\section*{Largest crack-free island on a stretched substrate: a wrong attempt and its repair}

An electrode island sits on a compliant polymer layer, and the substrate beneath is stretched. How long can the island be without cracking? The first attempt below is wrong: it gives the island the full substrate strain at every length.

\subsection*{Model}

The island has Young's modulus $Y$ and thickness $h$, and occupies $-L/2\le x\le L/2$. Its displacement is $u(x)$, its strain $\varepsilon=u'$ and its stress $\sigma=Y\varepsilon$, with tension positive and primes denoting $d/dx$. The substrate has displacement $\varepsilon_0x$, with a uniform strain $\varepsilon_0>0$ that the island does not alter. Between them lies a layer of shear modulus $G_s$ and thickness $s$, modelled as carrying shear and no axial force. It exerts on the island a force per unit area, in the $+x$ direction, of
\begin{equation}
\tau(x)=\frac{G_s}{s}\,\bigl[\varepsilon_0x-u(x)\bigr].
\label{eq:shear}
\end{equation}
The premises are one-dimensional linear elasticity, bonded interfaces, unloaded end faces, no bending and no residual stress. The island cracks when its strain reaches $\varepsilon_c$ anywhere.

To represent an indium tin oxide electrode, we assume $Y=100$~GPa, $h=100$~nm and $\varepsilon_c=1\,\%$. For the polymer we assume $G_s=20$~MPa and $s=5~\mu$m. The applied strain is $\varepsilon_0=2\,\%$. All numerical results belong to this model.

\subsection*{The wrong attempt}

The interfaces are bonded, so the attempt lets the island move with the substrate, whatever its length:
\begin{equation}
u(x)=\varepsilon_0x\qquad\text{(wrong)}.
\label{eq:slip}
\end{equation}
Differentiation gives a uniform strain and stress:
\begin{equation}
\varepsilon=\varepsilon_0,\qquad \sigma=Y\varepsilon_0\qquad\text{(wrong)}.
\label{eq:wrongstrain}
\end{equation}
The stress is then 2.0~GPa, against a fracture stress $Y\varepsilon_c$ of 1.0~GPa. Since $L$ has dropped out, every island cracks, and the critical length is
\begin{equation}
L_c=0\quad\text{for }\varepsilon_0>\varepsilon_c\qquad\text{(wrong)}.
\label{eq:wronglength}
\end{equation}

\subsection*{The symptom}

Equation~\eqref{eq:wrongstrain} contains no $G_s$. It predicts a cracked island even as $G_s\to0$, when the layer can transmit no force.

A force balance confirms the fault. Cut the island at its centre. The end face is unloaded, so the shear under the right half must balance the tension at the cut. Per unit width,
\begin{equation}
h\,\sigma(0)=\int_0^{L/2}\tau\,dx.
\label{eq:balance}
\end{equation}
The attempt puts 200~N/m on the left. Yet inserting \eqref{eq:slip} into \eqref{eq:shear} gives $\tau=0$, so the right side vanishes. The half island is not in equilibrium.

\subsection*{The faulty line}

The fault is Eq.~\eqref{eq:slip}. Bonding makes the displacement continuous at each interface, but the top of the polymer can still move relative to its bottom. That relative motion produces the shear that loads the island. The displacement must be found from equilibrium, with the free-end conditions
\begin{equation}
u'(\pm L/2)=0,
\label{eq:ends}
\end{equation}
which \eqref{eq:slip} violates.

\subsection*{The mended derivation}

Equilibrium of a slice $dx$ requires $h\sigma'+\tau=0$. With \eqref{eq:shear}, this becomes
\begin{equation}
u''=\frac{u-\varepsilon_0x}{\ell^2},\qquad \ell=\sqrt{\frac{Yhs}{G_s}},
\label{eq:ode}
\end{equation}
where $\ell$ is the transfer length. The general solution is
\begin{equation}
u=\varepsilon_0x+A\sinh(x/\ell)+B\cosh(x/\ell).
\end{equation}
The wrong attempt kept the first term and lost the other two. Conditions~\eqref{eq:ends} give $B=0$ and $A=-\varepsilon_0\ell/\cosh(L/2\ell)$, so
\begin{equation}
\varepsilon(x)=\varepsilon_0\left[1-\frac{\cosh(x/\ell)}{\cosh(L/2\ell)}\right],\qquad
\tau(x)=\frac{G_s\varepsilon_0\ell}{s}\,\frac{\sinh(x/\ell)}{\cosh(L/2\ell)}.
\end{equation}
The strain vanishes at the ends and peaks at the centre:
\begin{equation}
\varepsilon_{\max}=\varepsilon_0\left[1-\frac{1}{\cosh(L/2\ell)}\right].
\label{eq:peak}
\end{equation}
Both sides of \eqref{eq:balance} now equal $Yh\varepsilon_{\max}$, and $\varepsilon_{\max}\to0$ as $G_s\to0$. The symptom is gone.

For $\varepsilon_0\le\varepsilon_c$, an island of any finite length stays below the fracture strain. For $\varepsilon_0>\varepsilon_c$, the condition $\varepsilon_{\max}<\varepsilon_c$ rearranges to $\cosh(L/2\ell)<1/(1-\varepsilon_c/\varepsilon_0)$. Because $\cosh$ increases for positive arguments, the island is crack-free if
\begin{equation}
\boxed{\,L<L_c=2\ell\,\operatorname{arccosh}\!\left(\frac{1}{1-\varepsilon_c/\varepsilon_0}\right).}
\label{eq:result}
\end{equation}

\subsection*{The size of the error}

The model electrode has $\ell=50~\mu$m and $L_c=132~\mu$m, where the attempt gave zero. The slip therefore rejects the entire range of crack-free lengths.

By \eqref{eq:peak}, it overstates the peak strain by the factor
\begin{equation}
\frac{\varepsilon_0}{\varepsilon_{\max}}=\frac{\cosh(L/2\ell)}{\cosh(L/2\ell)-1}.
\end{equation}
This factor grows as $8\ell^2/L^2$ for $L/\ell\to0$ and tends to 1 for $L/\ell\to\infty$. The attempt thus applied the centre strain of an infinitely long island to every length. It predicts $2\,\%$ and a crack in each row of the table.

\begin{center}
\begin{tabular}{rrrl}
\hline
$L$ ($\mu$m) & Mended $\varepsilon_{\max}$ (\%) & Error factor & Mended verdict\\
\hline
25 & 0.0609 & 32.8 & intact\\
50 & 0.226 & 8.84 & intact\\
100 & 0.704 & 2.84 & intact\\
200 & 1.47 & 1.36 & cracks\\
500 & 1.97 & 1.01 & cracks\\
\hline
\end{tabular}
\end{center}

Setting $\varepsilon_{\max}=\varepsilon_c$ shows that the $100~\mu$m island survives substrate strains below $2.84\,\%$, whereas the attempt stops at $1\,\%$. The attempt also misses a design choice: at fixed strains, $L_c\propto\sqrt{Yhs/G_s}$, so a polymer layer four times as thick doubles the critical length, to $263~\mu$m.

The plot below shows the peak strain of the model electrode against its length at $\varepsilon_0=2\,\%$, for $s=5~\mu$m and for a layer four times as thick. The attempt gives $\varepsilon_0$ at every length, whereas the mended curves rise from zero and approach that value only for long islands. They cross the fracture strain $\varepsilon_c=1\,\%$ at $L_c=132~\mu$m and $263~\mu$m respectively, and shorter islands stay intact.

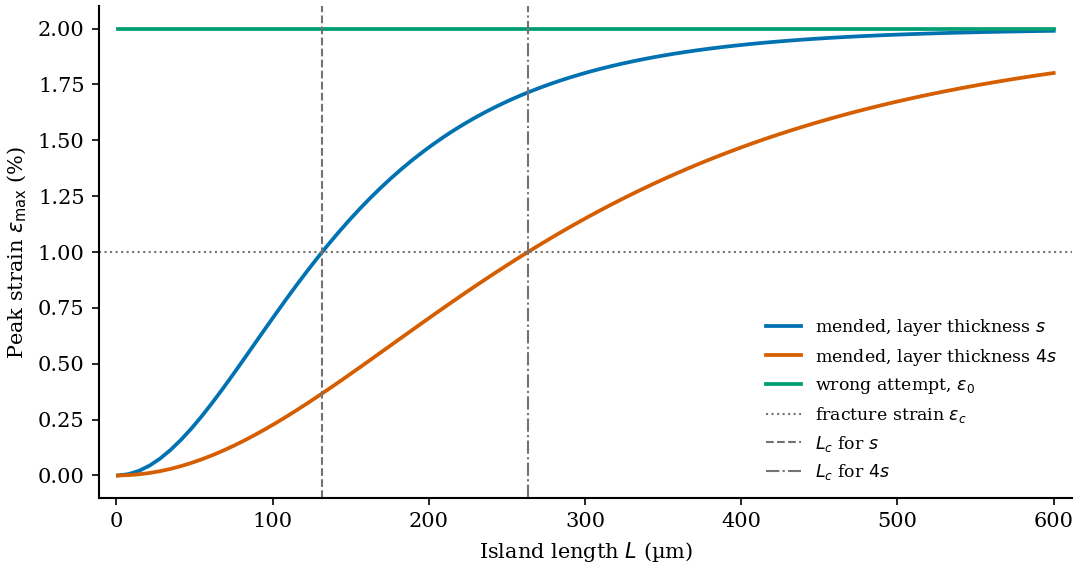

